# Barrier tops and the way out

An electron leaves a trap that is positively charged when empty, in a model dielectric with $\varepsilon = 12$. A uniform force $F$ pulls it towards $+x$. Outside the trap's core, with $k$ the screened Coulomb constant and $r$ the distance from the trap,

$$V=-\frac{k}{r}-Fx,$$

measured from the zero-field band edge. How high is the barrier? Begin with the black contours, then add the yellow lines.

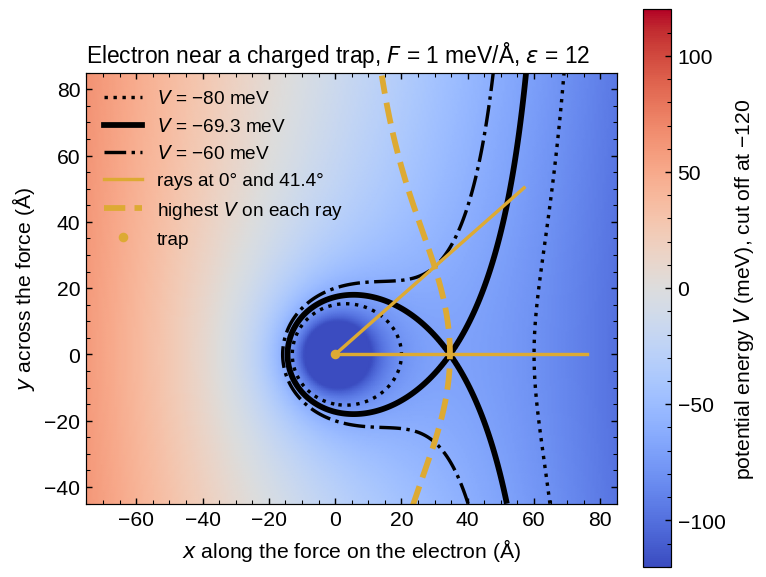

## One threshold

At the dotted energy, the closed loop around the trap and the open region downhill are separate. Raise the energy to the solid contour and they meet at a single point, the saddle. At the dash-dotted energy a neck has opened there. The saddle therefore sets the classical threshold for escape.

## A barrier on each forward ray

Now confine the electron to a straight ray from the trap, at an angle $\theta < 90^\circ$ to the force. The dashed curve marks the top of the barrier on each such ray; on all others $V$ only rises. At the top the radial forces balance, $k/r^2 = F\cos\theta$. Multiplying by $r$ gives $k/r = Fx$, so

$$V_{\text{top}}=-2Fx.$$

With $F = 1$ meV/Å, the horizontal axis becomes an energy scale: read $x$ in Å anywhere on the dashed curve, double it and change the sign. Try this where the slanted ray meets the curve, and compare the result with the black contour passing through that point. Further up, the dashed curve bends left, so the tops rise.

Look at how that contour meets the ray: it touches without crossing. The slope of $V$ along the ray is zero, but the slope across it is not. A sideways force $F\sin\theta \approx 0.66$ meV/Å remains, directed towards the axis. Only at $\theta = 0$ does it vanish, making the top a true saddle.

An electron at $-65$ meV is thus blocked on the slanted ray, yet has enough energy to escape along a path that bends through the neck. Ray tops are barriers for prescribed straight paths; the saddle is the threshold for free motion.